Dear colleague,

Two HF pulse lengths and three thickness readings for each suffice to find how uneven the HF flux over your Al₂O₃ film is, and how much of that unevenness self-limitation hides. The readings below are made up for this exercise and rounded as data are.

## The data and the questions

The gas flows across the wafer. The upstream and downstream stations lie at equal distances from the centre. Each run has 200 cycles of HF fluorination, purge, removal and purge, and the table gives the total thickness loss.

| HF pulse (s) | Upstream (nm) | Centre (nm) | Downstream (nm) |
|---|---|---|---|
| 0.5 | 8.57 | 8.38 | 8.21 |
| 1.0 | 11.00 | 10.92 | 10.80 |

Each reading has an independent standard error $s=$ 0.02 nm, rounding included. Find:

1. the saturated etch per cycle $E_{\max}$;
2. the scaled dose $x$ at the centre for the short pulse;
3. the relative flux difference $\delta=(\Phi_{\rm up}-\Phi_{\rm down})/\Phi_{\rm centre}$;
4. the pulse that brings the relative etch difference between the outer stations down to 1 %.

## The model

Let $\theta$ be the fluorinated fraction of the sites that one HF pulse can fluorinate. I take first-order kinetics with the same rate coefficient $k$ at all stations:
$$\frac{d\theta}{dt}=k\Phi(1-\theta),\qquad \theta(0)=0 .$$
At constant flux $\Phi$ this gives $\theta=1-e^{-x}$ with $x=k\Phi t$. The removal step takes away the fluorinated material completely and nothing else, so the etch per cycle is
$$E=E_{\max}(1-e^{-x}).$$
I further assume that the flux profile is linear along the flow, steady during the pulse, and the same for both pulse lengths. The outer stations then receive the scaled doses $x(1\pm\delta/2)$, and doubling the pulse doubles $x$ everywhere.

For a small change of dose, differentiation gives
$$\frac{dE}{E}=D(x)\,\frac{dx}{x},\qquad D(x)=\frac{x\,e^{-x}}{1-e^{-x}}=\frac{x}{e^{x}-1}.$$
This linear step requires $x|\delta|\ll1$, because the product $x\delta$ enters the exponent. Since $e^x-1>x$ for $x>0$, the factor $D$ is below 1: the etch varies relatively less than the flux. As $x\to0$, $D\to1$; as $x\to\infty$, the ratio of $D$ to $xe^{-x}$ tends to 1.

## From the readings to the parameters

Write $a$ and $b$ for the centre losses after the short-pulse and long-pulse runs, and $A=NE_{\max}$ for the saturated loss in $N$ cycles. Then $a=A(1-e^{-x})$ and $b=A(1-e^{-2x})$. Their ratio is $b/a=1+e^{-x}$, so with $q=e^{-x}$
$$q=\frac ba-1,\qquad x=-\ln\!\left(\frac ba-1\right),\qquad A=\frac{a}{1-q}=\frac{a^2}{2a-b}.$$
A solution with positive $x$ needs $a<b<2a$, which your readings satisfy. They give $x=$ 1.194 and $E_{\max}=$ 0.0601 nm per cycle.

Let $\Delta_1$ be the upstream loss minus the downstream loss for the short pulse. To first order $\Delta_1/a=D(x)\,\delta$, hence
$$\delta=\frac{\Delta_1}{a}\,\frac{e^x-1}{x}.$$
The relative etch difference is 4.3 % and the damping factor is 0.519, so the flux difference is 8.3 %.

The linear step can be checked. Without it,
$$\Delta_1=A\left[e^{-x(1-\delta/2)}-e^{-x(1+\delta/2)}\right]=2Ae^{-x}\sinh\frac{x\delta}{2},$$
which can be solved for $\delta$ directly. The result differs from the linear one by less than a hundredth of the standard error found below.

## A test by the long pulse

The outer readings of the long pulse have not been used yet. Since $\Delta=A\,x e^{-x}\delta$ to first order, doubling $x$ gives
$$\Delta_2=2q\,\Delta_1 ,$$
where $\delta$ has dropped out. The prediction is 0.218 nm and the readings give 0.20 nm. The residual $\Delta_2-2q\Delta_1$ has the standard error
$$\sigma_r=s\sqrt{2+8q^2+4\Delta_1^2(1+q)^2\left(\frac1{a^2}+\frac1{b^2}\right)},$$
which is 0.033 nm. The residual is smaller than this, so the data are consistent with the model at that level.

## How reading errors carry through

I propagate small errors to first order. From $q=b/a-1$ follows $dq=(1+q)(db/b-da/a)$, and with $dx=-dq/q$
$$dx=\frac{1+q}{q}\left(\frac{da}{a}-\frac{db}{b}\right).$$
Differentiating $\ln A=2\ln a-\ln(2a-b)$ and using $2a-b=a(1-q)$ gives
$$\frac{dA}{A}=-\frac{2q}{1-q}\frac{da}{a}+\frac{1+q}{1-q}\frac{db}{b}.$$

For $\delta$ we need the slope of the damping factor:
$$\frac{d\ln D}{dx}=-\kappa(x),\qquad \kappa(x)=\frac1{1-e^{-x}}-\frac1x .$$
Here $\kappa>0$, because $1-e^{-x}<x$. With $g=\kappa(x)(1+q)/q$,
$$\frac{d\delta}{\delta}=\frac{d\Delta_1}{\Delta_1}+(g-1)\frac{da}{a}-g\frac{db}{b}.$$
The variance of $\Delta_1$ is $2s^2$, as it is a difference of two independent readings. Adding the independent contributions in quadrature gives
$$\frac{\sigma_\delta}{\delta}=s\sqrt{\frac{2}{\Delta_1^2}+\frac{(g-1)^2}{a^2}+\frac{g^2}{b^2}} ,$$
and $\sigma_x$ and $\sigma_A$ follow in the same way.

| Parameter | Estimate | Standard error |
|---|---|---|
| $E_{\max}$ (nm per cycle) | 0.0601 | 0.0002 |
| $x$, short pulse, centre | 1.194 | 0.013 |
| $\delta$ (%) | 8.3 | 0.7 |

The first term under the root supplies 99.4 % of the variance of $\delta$. Repeating the outer readings of the short pulse therefore sharpens $\delta$ more than repeating the centre readings.

For fixed relative errors of $a$ and $b$, the relative error of $x$ is proportional to $(1+e^x)/x$. Its derivative vanishes where $(x-1)e^x=1$. The left side rises steadily for $x>0$, so there is one minimum, at $x=$ 1.28. The difference $\Delta_1$ itself, proportional to $xe^{-x}$, is largest at $x=1$. Your short pulse lies between these two doses.

## The pulse for the target

Let $\eta$ be the target of 1 %. The scaled dose $x_*$ that meets it solves
$$\frac{x_*}{e^{x_*}-1}=\frac{\eta}{\delta}.$$
Because $D$ falls steadily from 1 to 0, there is one solution when $\eta<\delta$. It is $x_*=$ 3.36, and the pulse is $t_*=t_1x_*/x$, with $t_1$ the short pulse.

Its error contains those of $\delta$ and $x$, which share the readings $a$ and $b$. Differentiating the condition for $x_*$ gives $dx_*=(d\delta/\delta)/\kappa(x_*)$. With $m=1/[x_*\kappa(x_*)]$ and $h=(1+q)/(qx)$,
$$\frac{dt_*}{t_*}=m\frac{d\Delta_1}{\Delta_1}+\left[m(g-1)-h\right]\frac{da}{a}-\left(mg-h\right)\frac{db}{b}.$$
Adding in quadrature as before, I find $t_*=$ 1.41 s with a standard error of 0.05 s. This is longer than both pulses you ran, so the figure rests on the same kinetics and flux profile holding up to that length.

How does the etch difference between the outer stations fall from the flux difference to the target as the HF pulse is lengthened? The curve shows the linear result $\delta D(x)$ against pulse length, with $\delta=$ 8.3 % and a centre dose rate $x/t_1=$ 2.39 s⁻¹ held fixed. It starts close to $\delta$ and meets the target at $t_*$; the short-pulse point lies on it by construction, while the long-pulse point, which was not used to find the parameters, lies slightly below.

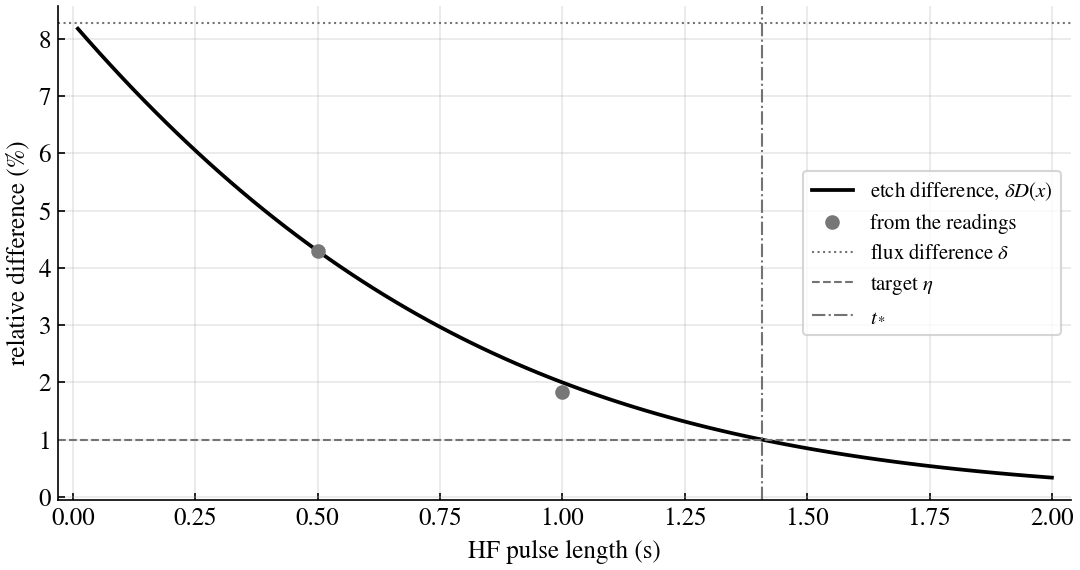

